How a TiCl₄ saturation front responds to changes in flow, pressure, channel and surface

QUESTION

A step dose of TiCl₄ in a carrier gas enters a purged channel with bare walls at t = 0. The gas is at 500 K, the TiCl₄ partial pressure at the inlet is 10 Pa, the gas velocity is u = 1 m/s, and the channel is 1 mm high and 300 mm long. The coverage is examined at t = 0.4 s. How do the position and width of the saturation front change when one of the following is changed?

(a) The gas velocity is doubled.
(b) The TiCl₄ partial pressure is doubled.
(c) The channel height is halved, first at fixed velocity, then at fixed volumetric flow.
(d) The density of wall sites is halved, first at fixed rate coefficient, then at fixed reaction probability.
(e) The rate coefficient is halved.

MODEL AND CONVENTIONS

The coverage θ is the fraction of sites used. The site density N_s counts the TiCl₄ molecules taken up per wall area at saturation. The reaction is irreversible, with ∂θ/∂t = k c (1 − θ), where c is the number of TiCl₄ molecules per gas volume.

The gas moves as a plug: c is uniform over the cross-section, axial diffusion is left out, and u is constant because the precursor is taken as dilute. Both broad walls react and the side walls are inert, so the reactive wall area per gas volume is s = 2/H, with H the channel height. The ideal-gas law gives the inlet density c₀ = p/(k_B T), where p is the TiCl₄ partial pressure.

The model uses an assumed N_s = 2 nm⁻² and an assumed k = 3 × 10⁻²⁰ m³/s. The numerical results therefore belong to this model channel.

THE COVERAGE PROFILE

Conservation of TiCl₄ reads

∂c/∂t + u ∂c/∂x = −s N_s ∂θ/∂t.

Define C = c/c₀, q = k c₀ (t − x/u) and z = k s N_s x/u. For t ≥ x/u, the two equations become

∂C/∂z = −C(1 − θ), ∂θ/∂q = C(1 − θ).

Hence ∂C/∂z = ∂(1 − θ)/∂q, and a function Φ exists with C = ∂Φ/∂q and 1 − θ = ∂Φ/∂z. Set D = exp(Φ). Then

∂²D/∂q∂z = D [∂C/∂z + C(1 − θ)] = 0,

so D is a function of q plus a function of z. Choose Φ = 0 at q = z = 0. The inlet condition C = 1 at z = 0 gives D = exp(q) there. The bare surface θ = 0 at q = 0 gives D = exp(z) there. Together they require D = exp(q) + exp(z) − 1, and therefore

θ = [exp(q) − 1]/[exp(q) + exp(z) − 1].

For t < x/u the gas has not arrived and θ = 0.

The front is developed when exp(−q) is much smaller than 1 across it. Then θ ≈ 1/[1 + exp(z − q)]. The centre, θ = 1/2, lies at z = q. Moving from θ = 9/10 to θ = 1/10 raises z − q from −ln 9 to +ln 9. At fixed t, this gives

centre: X = f u t, with f = c₀/(c₀ + s N_s),
width: W = 2 ln 9 · u/[k (c₀ + s N_s)].

At a fixed point, z is constant and q must rise by 2 ln 9 for the coverage to go from 1/10 to 9/10. The front thus passes in a time Δt = 2 ln 9/(k c₀), and

W = (f u) Δt.

Width is front speed times passage time. This product supplies the sign of every response below.

BASELINE

Here c₀ = 1.45 × 10²¹ m⁻³ and s N_s = 4.00 × 10²¹ m⁻³, so f = 0.266. The passage time is 101 ms. The front is centred at 106 mm and is 26.9 mm wide. At its centre exp(−q) = 2.9 × 10⁻⁶.

REASONING, THEN CALCULATION

(a) Velocity doubled

Reasoning: f and Δt do not contain u. The front moves twice as fast and takes the same time to pass, so it must be twice as wide.

Calculation: W rises to 53.8 mm and X to 213 mm. The ratio W/X is unchanged.

(b) Partial pressure doubled

Reasoning: the passage time halves, but the front also speeds up because more precursor arrives to fill the same sites. The two effects oppose each other. The new speed is 2/(1 + f) times the old one, so the width is multiplied by 1/(1 + f). Since 0 < f < 1, the front narrows, but by less than half.

Calculation: the factor is 0.790, and W falls to 21.2 mm.

(c) Channel height halved

Reasoning at fixed velocity: s doubles, so each gas volume has twice as many sites to fill. The front slows while Δt stays fixed. Both X and W are multiplied by 1/(2 − f), and the front narrows.

Calculation: the factor is 0.577, and W falls to 15.5 mm.

Reasoning at fixed volumetric flow: with the gas temperature, total pressure and channel width also fixed, halving the height doubles u. The factor becomes 2/(2 − f), which lies between 1 and 2. The sign reverses and the front widens.

Calculation: the factor is 1.15, and W rises to 31.0 mm.

(d) Site density halved

Reasoning at fixed k: there are fewer sites to fill, so the front speeds up while Δt stays fixed. The width is multiplied by 2/(1 + f), and the front widens.

Calculation: the factor is 1.58, and W rises to 42.5 mm.

Reasoning at fixed reaction probability: let β be the probability that a molecule striking the bare wall reacts. With a Maxwellian arrival rate c v̄/4 per area, where v̄ is the mean molecular speed, β c v̄/4 = k c N_s. Thus k = β v̄/(4 N_s), and halving N_s doubles k. The front speeds up as before, but Δt halves. The width factor is now 1/(1 + f), and the front narrows.

Calculation: W falls to 21.2 mm. The centre is at 168 mm in both versions, because X does not contain k.

The plot below shows the full coverage profile at t = 0.4 s for the baseline and for both versions of halved N_s, with T = 500 K, p = 10 Pa, u = 1 m/s and H = 1 mm held fixed. Both changed fronts cross θ = 1/2 at the same place, farther down the channel than the baseline. The one at fixed k is less steep than the baseline, and the one at fixed β is steeper.

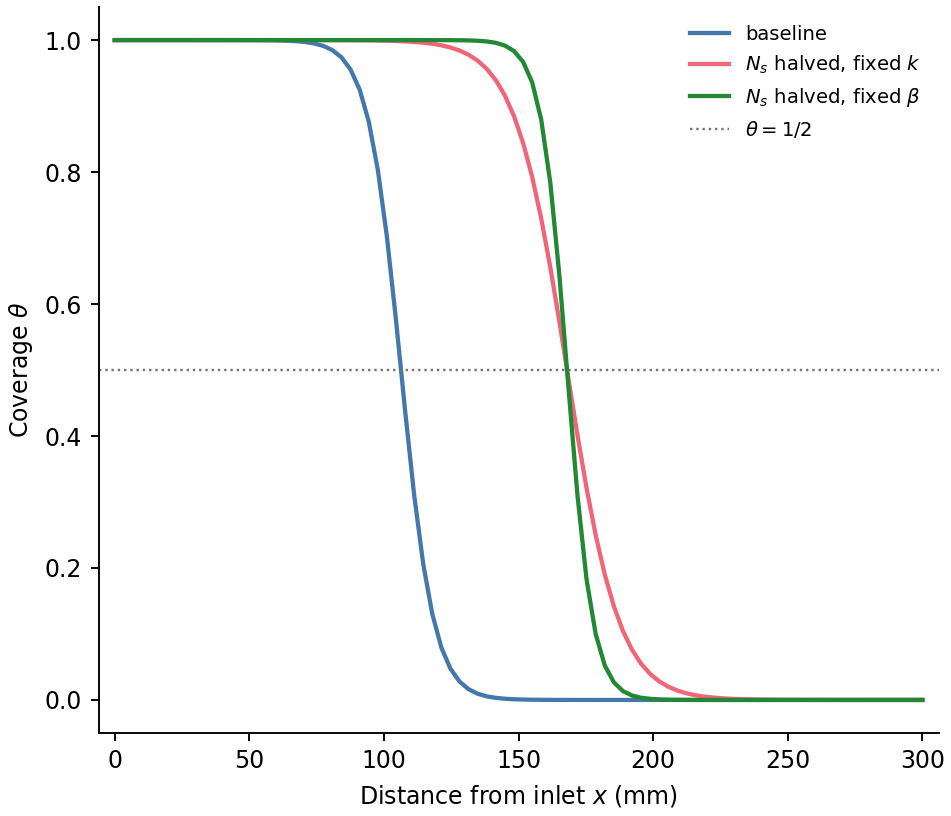

(e) Rate coefficient halved

Reasoning: the front speed follows from supply and site capacity, neither of which contains k. The passage time doubles. The front stays centred at the same place and becomes twice as wide.

Calculation: X remains 106 mm, while W rises to 53.8 mm.

CHECK AGAINST THE FULL PROFILE

The widths above use the developed-front formula. Solving the full expression for θ = 9/10 and θ = 1/10 at the same t tests that step:

Baseline: formula 26.9 mm; full profile 26.9 mm.
(a) Velocity doubled: 53.8 mm; 53.8 mm.
(b) Pressure doubled: 21.2 mm; 21.2 mm.
(c) Height halved, fixed velocity: 15.5 mm; 15.5 mm.
(c) Height halved, fixed volumetric flow: 31.0 mm; 31.0 mm.
(d) Sites halved, fixed k: 42.5 mm; 42.5 mm.
(d) Sites halved, fixed β: 21.2 mm; 21.2 mm.
(e) Rate coefficient halved: 53.8 mm; 53.7 mm.

ANSWER

Doubling the velocity or halving the rate coefficient doubles the width. Doubling the partial pressure multiplies it by 1/(1 + f). For channel height and site density, the sign depends on what is held fixed: the height response reverses between fixed velocity and fixed volumetric flow, and the site-density response reverses between fixed k and fixed β.